# Crashed trajectories and quenched fluorescence

A collisional quencher dims a fluorophore and shortens its lifetime by the same factor:

$$\frac{F}{F_0}=\frac{\tau}{\tau_0},$$

where $F$ is the steady intensity, $\tau$ the lifetime, and the subscript 0 means no quencher. One side comes from counting photons, the other from timing them.

Surface-hopping runs that crash offer a similar pair: the fraction of runs lost, and the lifetime obtained from those that remain. The figure relates the two in a rate model with one excited state, constant decay and crash rates, and no return after the hop. The lifetime plotted is the total excited time of the uncrashed runs divided by their number of hops.

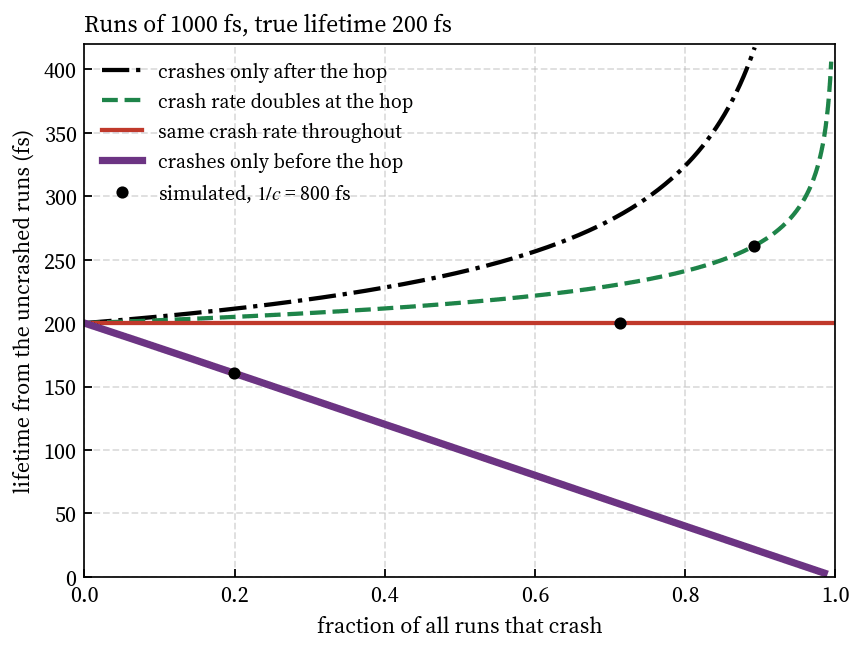

**What carries over.** The purple line is collisional quenching. A crash competes with the hop as a quencher competes with emission, and late hoppers are exposed to it for longest. Read the line at a crashed fraction of 0.4 and divide by the surviving fraction, 0.6: the true lifetime returns. The reciprocal of your reading, minus 1/200 fs⁻¹, is the crash rate, about 1/300 fs⁻¹. Counting and timing give the same information here, as they do in a Stern–Volmer experiment.

The red line has the signature of static quenching, in which dark complexes reduce the intensity but leave the lifetime of the remaining emitters unchanged. The cause is different. Every run has the same length and the same crash rate on both surfaces, so early and late hoppers have equal chances of surviving to the end.

**What changes.** An emitted photon stays counted, whatever happens to the molecule afterwards. A hop can be deleted from the data by a crash hundreds of femtoseconds later. The three dots show the consequence. All have the same crash rate before the hop, so the excited state is emptied equally fast in each case. In fluorescence that would fix a single lifetime. Here the dots lie below, on and above the true value, because only the crash rate after the hop differs.

The black curve is the extreme case: nothing disturbs the excited state, yet its lifetime appears too long. Early hoppers spend more of the run on the lower surface, where the crashes occur, and are discarded preferentially.

Follow the vertical grid line at 0.8. The same loss goes with lifetimes from about 40 fs to about 325 fs. The Stern–Volmer correction, division by the surviving fraction, therefore works only on the purple line, where runs are safe once they have hopped.

A more general correction uses what a trajectory records and a quenched molecule does not: the time of its loss. Add up the excited time of all runs, crashed ones included, and divide by all recorded hops, including those followed by a crash. If crashes are independent of when the hop would have come, this ratio tends to the true lifetime for all four curves.